# The dose collected by an advancing germanide front

## Premises

**Student:** A metal reacts with implanted germanium, and the growing germanide rejects the dopant. Why is the dose at the interface not simply the integral of the implant profile over the consumed depth?

**Lecturer:** That integral is the dose the front has met. The dose it still holds is smaller by whatever the germanide has buried on the way, so we need a balance with a gain and a loss. I shall say germanium and germanide throughout, but no step uses their chemistry, and the derivation holds for silicon and a silicide under the same premises.

1. **Geometry.** The front is planar and everything is uniform along it. The depth $u$ is measured in the unreacted crystal from its original surface, positive inward. The front lies at $u=s$, where the consumed depth $s$ starts at zero and does not decrease.
2. **Implant.** The dopant concentration $N(u)$, in atoms per volume, is continuous, bounded and non-negative. It stays unchanged at each depth until the front arrives.
3. **Capture.** Every dopant atom that the front reaches enters an interface layer. This layer holds a dose $Q$, in atoms per area, and is well mixed over a constant width $w$, so its concentration is $Q/w$. In counting depths we treat it as a sheet at $u=s$: the width converts dose into concentration and is not added to $s$.
4. **Growth.** Consuming a thickness $ds$ of germanium creates a thickness $r\,ds$ of germanide at the interface, with constant $r>0$.
5. **Leak.** New germanide forms with the dopant concentration $kQ/w$. The segregation ratio $k>0$ is a constant, independent of $Q$ and of the speed of the front.
6. **No other exchange.** Buried dopant stays where it was buried, and the layer loses nothing to the germanium ahead or to the surroundings.
7. **Start.** The layer is initially empty, $Q(0)=0$.

All doses and concentrations count dopant atoms, whatever their charge state.

## The balance

**Student:** Premise 5 gives a concentration in the germanide, while $Q$ is a number per area. How do you get a loss from that without mixing up the two thicknesses?

**Lecturer:** By multiplying each concentration by the thickness of its own material. Take unit area and advance the front from $s$ to $s+ds$. The consumed slice has thickness $ds$ and delivers $N(s)\,ds$ atoms to the layer. The new germanide has thickness $r\,ds$ and concentration $kQ/w$, so it removes $(kQ/w)\,r\,ds$ atoms. Premise 6 excludes any further term, and to first order in $ds$

$$
dQ=N(s)\,ds-\frac{rk}{w}\,Q\,ds. \tag{1}
$$

Define the effective ratio $m$ and the retention length $\lambda$ by

$$
m=rk,\qquad \lambda=\frac{w}{m}.
$$

Dividing (1) by $ds$ and letting $ds$ go to zero gives

$$
\frac{dQ}{ds}=N(s)-\frac{m}{w}\,Q=N(s)-\frac{Q}{\lambda}. \tag{2}
$$

Each term has the dimension of atoms per volume. The ratio $m$ is called effective because it contains the change of volume: $k$ compares two concentrations, whereas $mQ/w$ is the number of atoms buried per volume of germanium consumed.

**Student:** There is no time in (2). If the reaction slows down as the film thickens, the layer has longer to leak, and it should lose more.

**Lecturer:** Write the balance in time, with the front speed $v(t)=ds/dt$. The layer gains $vN$ atoms per area and time. Germanide forms at the rate $rv$, so the layer loses $rv\,kQ/w$. Hence

$$
\frac{dQ}{dt}=v(t)\left[N(s)-\frac{Q}{\lambda}\right].
$$

Where $v>0$, the chain rule $dQ/dt=v\,dQ/ds$ cancels the speed and returns (2). Where $v=0$, neither $s$ nor $Q$ changes. The loss in premise 5 is burial by new material, so it slows down in the same proportion as the gain. Two growth histories with the same $w$, $k$ and $r$ therefore give the same dose at the same consumed depth.

## Solving the balance

**Student:** I cannot integrate (2) directly, because the unknown $Q$ stands on the right as well.

**Lecturer:** Move it to the left and multiply by the integrating factor $e^{s/\lambda}$. Since $\lambda$ is constant, the product rule gives

$$
\frac{d}{ds}\left[e^{s/\lambda}Q(s)\right]=e^{s/\lambda}\left[\frac{dQ}{ds}+\frac{Q}{\lambda}\right]=e^{s/\lambda}N(s).
$$

Rename the variable $u$ and integrate from $0$ to $s$:

$$
e^{s/\lambda}Q(s)-Q(0)=\int_0^s N(u)\,e^{u/\lambda}\,du.
$$

Now multiply by $e^{-s/\lambda}$, which can be taken inside the integral because it does not depend on $u$:

$$
Q(s)=Q(0)\,e^{-s/\lambda}+\int_0^s N(u)\,e^{-(s-u)/\lambda}\,du. \tag{3}
$$

Premise 7 removes the first term. Restoring $\lambda=w/m$, we have the result

$$
\boxed{\,Q(s)=\int_0^s N(u)\,\exp\!\left[-\frac{m\,(s-u)}{w}\right]du\,} \tag{4}
$$

Every solution of (2) obeys (3), so there is no second solution with the same initial dose. Conversely, differentiating (4) gives $N(s)$ from the upper limit and $-Q/\lambda$ from the exponential, which is (2).

**Student:** Why does the exponent contain $s-u$? The layer is well mixed, so it cannot remember where an atom came from.

**Lecturer:** Good mixing is what produces that exponent. In each step $ds$ the layer loses the fraction $ds/\lambda$ of all its atoms, whatever their origin. Follow the atoms captured between $u$ and $u+du$, and let $P$ be the fraction of them still in the layer. Then $dP/ds=-P/\lambda$, with $P=1$ at $s=u$, and so $P=e^{-(s-u)/\lambda}$. They have been exposed to burial over the distance $s-u$ that the front has travelled since their capture. Equation (4) adds up the slices $N(u)\,du$, each multiplied by its surviving fraction.

It also shows that $w$, $k$ and $r$ enter the dose through the single length $\lambda=w/(rk)$. Doubling both $w$ and $k$ leaves $Q(s)$ unchanged and halves the concentration $Q/w$.

## Where the missing atoms are

**Student:** The exponential removes atoms from the count. I want to see them turn up in the germanide, calculated from its own profile.

**Lecturer:** Let $z$ be the distance from the outer surface of the germanide. By premise 4, new material is added at the interface, so the material formed when the front was at depth $y$ lies at $z=ry$. By premises 5 and 6, its concentration is

$$
C(z)=\frac{k}{w}\,Q\!\left(\frac{z}{r}\right),\qquad 0\le z\le rs.
$$

The buried dose $G$ is the integral of this profile over the film. Substituting $z=ry$ gives

$$
G(s)=\int_0^{rs}C(z)\,dz=\frac{rk}{w}\int_0^s Q(y)\,dy=\frac{1}{\lambda}\int_0^s Q(y)\,dy.
$$

Insert (4). The double integral runs over the triangle $0\le u\le y\le s$, and its integrand is continuous, so Fubini's theorem lets us integrate over $y$ first:

$$
G(s)=\int_0^s N(u)\left[\int_u^s\frac{e^{-(y-u)/\lambda}}{\lambda}\,dy\right]du=\int_0^s N(u)\left[1-e^{-(s-u)/\lambda}\right]du. \tag{5}
$$

When we add (4) and (5), the exponentials cancel:

$$
Q(s)+G(s)=A(s),\qquad A(s)\equiv\int_0^s N(u)\,du. \tag{6}
$$

Every atom of the swept dose $A$ is in the layer or in the germanide.

**Student:** Then my first answer was $Q=A$. How far off is it?

**Lecturer:** By the amount $G$. For $x\ge0$ we have $0\le1-e^{-x}\le x$, so the bracket in the last integral of (5) lies between $0$ and $s/\lambda$. Therefore

$$
0\le A(s)-Q(s)\le\frac{s}{\lambda}\,A(s).
$$

Your answer is the limit $m\to0$, and its error is at most the fraction $s/\lambda$ of the swept dose.

## How high the pile-up can rise

**Student:** Any $k<1$ means that the germanide rejects dopant. Surely the layer then keeps getting richer as long as there is dopant ahead of it.

**Lecturer:** Try a uniform profile, $N(u)=N_0$. The integral (4) gives

$$
Q(s)=N_0\lambda\left(1-e^{-s/\lambda}\right). \tag{7}
$$

The dose saturates at $N_0\lambda$. The concentration in the layer then tends to $N_0/m$, and that in the new germanide to $kN_0/m=N_0/r$. In this limit a germanide slice of thickness $r\,ds$ buries $N_0\,ds$ atoms, as many as the front takes in.

For a general profile with maximum $N_{\max}$, replacing $N(u)$ by $N_{\max}$ cannot decrease the integral (4), because the exponential weight is positive. Using (7) and dividing by $w$, we get

$$
\frac{Q(s)}{w}\le\frac{N_{\max}}{m}\left(1-e^{-s/\lambda}\right)<\frac{N_{\max}}{m}. \tag{8}
$$

For the layer to become more concentrated than the peak of the implant, it is necessary that $m<1$, that is, $k<1/r$. If $r>1$, this is a stronger condition than your $k<1$.

## The width of the layer

**Student:** I still object to premise 3. You give the layer a width and then treat it as a sheet. If it is a slab of germanium between $s$ and $s+w$, it collects dopant at $s+w$, and it is not empty at the start.

**Lecturer:** Then let us replace premises 3 and 7 by your slab, still well mixed, and call its dose $\tilde Q$. The gain becomes $N(s+w)$, the loss keeps its form, and the initial dose is $A(w)$. Equation (3) applies with these changes:

$$
\tilde Q(s)=A(w)\,e^{-s/\lambda}+\int_0^s N(u+w)\,e^{-(s-u)/\lambda}\,du.
$$

Substitute $y=u+w$. The integral now runs from $w$ to $s+w$ with the weight $e^{-(s+w-y)/\lambda}$, so it is $Q(s+w)$ of (4) minus the part from $0$ to $w$. Combining that part with the first term gives

$$
\tilde Q(s)=Q(s+w)+e^{-s/\lambda}\int_0^w N(y)\left[1-e^{-(w-y)/\lambda}\right]dy.
$$

The bracket lies between $0$ and $w/\lambda=m$, and so

$$
0\le\tilde Q(s)-Q(s+w)\le m\,A(w). \tag{9}
$$

Your slab holds the dose (4) evaluated at its leading edge, plus at most $m$ times the dose implanted within the first width $w$. From here on I return to the sheet.

## A Gaussian implant

**Student:** An implant has a peak and a finite dose. Can (4) still be integrated?

**Lecturer:** Take as a further premise a Gaussian profile with peak concentration $N_p$, peak depth $R_p>0$ and standard deviation $\sigma$:

$$
N(u)=N_p\exp\!\left[-\frac{(u-R_p)^2}{2\sigma^2}\right],\qquad u\ge0.
$$

With the convention $\operatorname{erf}x=(2/\sqrt\pi)\int_0^x e^{-t^2}dt$, the substitution $t=(u-c)/(\sqrt2\,\sigma)$ gives, for any centre $c$,

$$
\int_0^s e^{-(u-c)^2/2\sigma^2}\,du=\sigma\sqrt{\frac{\pi}{2}}\left[\operatorname{erf}\frac{s-c}{\sqrt2\,\sigma}+\operatorname{erf}\frac{c}{\sqrt2\,\sigma}\right]. \tag{10}
$$

Setting $c=R_p$ and multiplying by $N_p$ gives the swept dose $A(s)$. Its limit for $s\to\infty$ is the dose $\Phi$ contained in the solid, which fixes $N_p$:

$$
\Phi=N_p\,\sigma\sqrt{\frac{\pi}{2}}\left[1+\operatorname{erf}\frac{R_p}{\sqrt2\,\sigma}\right]. \tag{11}
$$

In (4) the two exponents add. Write $s-u=(s-R_p)-(u-R_p)$ and complete the square in $u-R_p$:

$$
-\frac{(u-R_p)^2}{2\sigma^2}-\frac{s-u}{\lambda}=-\frac{(u-u_c)^2}{2\sigma^2}+\frac{\sigma^2}{2\lambda^2}-\frac{s-R_p}{\lambda},\qquad u_c=R_p+\frac{\sigma^2}{\lambda}.
$$

The last two terms do not contain $u$ and come out of the integral. What remains is (10) with $c=u_c$, so

$$
Q(s)=N_p\,\sigma\sqrt{\frac{\pi}{2}}\;\exp\!\left[\frac{\sigma^2}{2\lambda^2}-\frac{s-R_p}{\lambda}\right]\left[\operatorname{erf}\frac{s-u_c}{\sqrt2\,\sigma}+\operatorname{erf}\frac{u_c}{\sqrt2\,\sigma}\right]. \tag{12}
$$

**Student:** The factor $\exp(\sigma^2/2\lambda^2)$ grows without bound as $\lambda$ shrinks. That looks as if a stronger leak created dopant.

**Lecturer:** The centre $u_c$ moves deeper at the same time, so the first error function approaches $-1$, the second approaches $+1$, and their sum shrinks. To see which effect wins, differentiate (4) at fixed $s>0$:

$$
\frac{\partial Q}{\partial\lambda}=\frac{1}{\lambda^2}\int_0^s(s-u)\,N(u)\,e^{-(s-u)/\lambda}\,du>0.
$$

A shorter retention length lowers the dose at every consumed depth. At fixed $\lambda$ and large $s$, the last bracket of (12) tends to a constant, so $Q$ falls to zero in proportion to $e^{-s/\lambda}$.

## Where to stop the front

**Student:** So consuming the whole implant is a mistake. Then I would stop at $R_p$, where the supply is greatest.

**Lecturer:** The dose keeps rising as long as the supply exceeds the loss, and at $R_p$ it still does. To prove it, define $H(s)=e^{s/\lambda}Q'(s)$, where a prime denotes $d/ds$. Differentiating (2) gives $Q''+Q'/\lambda=N'$, and therefore

$$
H'(s)=e^{s/\lambda}N'(s),\qquad H(0)=N(0)>0.
$$

The initial value follows from (2) with $Q(0)=0$. For $s<R_p$ the profile rises, so $H$ rises and stays positive up to and including $R_p$. For $s>R_p$ the profile falls, so $H$ decreases strictly and can cross zero at most once. It must cross, because $Q$ is positive for $s>0$ and tends to zero at large $s$, which requires $Q'<0$ somewhere.

Since $Q'$ has the sign of $H$, the dose has a single maximum, at a depth $s_*>R_p$. Setting $Q'=0$ in (2) gives the condition

$$
Q(s_*)=\lambda\,N(s_*). \tag{13}
$$

With (12) on the left, this is one equation for $s_*$. Equation (4) holds under premises 1 to 7, and (12) and (13) are its consequences for the Gaussian profile.

## Phosphorus in germanium under nickel germanide

**Student:** Put numbers in. How much of a phosphorus implant can a nickel germanide front hold?

**Lecturer:** Take a phosphorus dose in the germanium of $\Phi=$ 2.0 × 10¹⁴ cm⁻². For the profile, assume $R_p=$ 20 nm and $\sigma=$ 8 nm. For the interface, assume a width $w=$ 2 nm, a segregation ratio $k=$ 0.1 and a thickness ratio $r=$ 1.2. These five values are assumed parameters, so the results belong to this model of the contact and are not measured properties of nickel germanide.

The effective ratio is $m=$ 0.12, and the retention length is $\lambda=$ 16.7 nm. Equation (11) gives $N_p=$ 1.00 × 10²⁰ cm⁻³, and the shifted centre is $u_c=$ 23.8 nm. Solving (13) gives $s_*=$ 28.3 nm, which is 8.32 nm beyond the peak of the implant.

The table divides the dose into three parts, using (12) for $Q$, (10) for $A$ and (6) for $G$.

| Consumed depth $s$ (nm) | In the layer, $Q/\Phi$ | In the germanide, $G/\Phi$ | Still ahead, $1-A/\Phi$ |
|---|---|---|---|
| 10 | 0.0831 | 0.0170 | 0.900 |
| 20 (implant peak) | 0.355 | 0.142 | 0.503 |
| 28.3 (maximum of $Q$) | 0.487 | 0.363 | 0.150 |
| 40 | 0.332 | 0.662 | 0.00625 |
| 50 | 0.186 | 0.814 | 8.90 × 10⁻⁵ |

In the last row the front has met nearly the whole implant, yet it holds less than half of its maximum dose, and more than three quarters of the phosphorus is buried.

The dose $Q$ in the layer follows the swept dose $A$ at first, keeps rising past the implant peak, and then decays while the buried dose $G$ takes over. The figure shows all three as fractions of $\Phi$ against the consumed depth, for $R_p=$ 20 nm, $\sigma=$ 8 nm and $\lambda=$ 16.7 nm. The scaled implant profile $\lambda N/\Phi$ crosses $Q/\Phi$ exactly at its maximum, $s_*=$ 28.3 nm, where supply and loss are equal, as (13) requires.

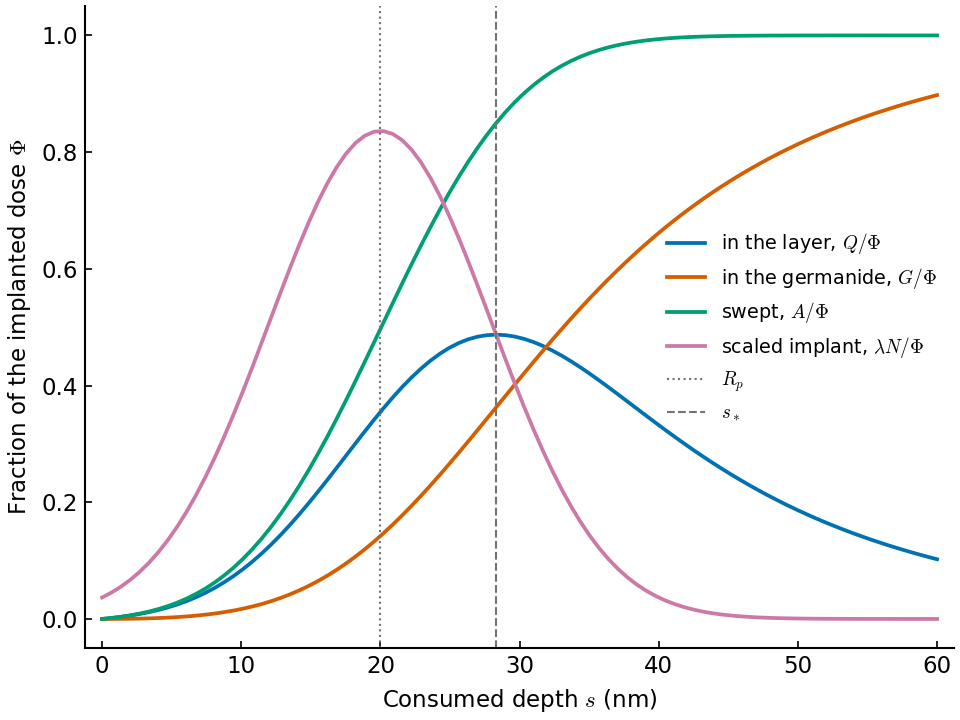

**Student:** How closely must I hit $s_*$? And would my slab have changed the answer?

**Lecturer:** Solving $Q(s)=\tfrac{9}{10}Q(s_*)$ on each side of the maximum shows that the layer holds at least nine tenths of its maximum dose between 23.4 nm and 33.9 nm. That allows an undershoot of 4.94 nm and a larger overshoot of 5.59 nm. By (9), your slab would move the curve $Q(s)$ toward smaller consumed depths by 2 nm and raise it by at most 0.073 percent of $\Phi$.

For the sheet, stopping at $s_*$ means growing 34.0 nm of germanide. The concentration in the layer is then 4.87 × 10²⁰ cm⁻³, or 4.85 times the peak of the implant, below the bound $1/m=$ 8.33 set by (8). The segregated dose is $Q(s_*)=$ 9.74 × 10¹³ cm⁻², which is 48.7 percent of the implanted phosphorus.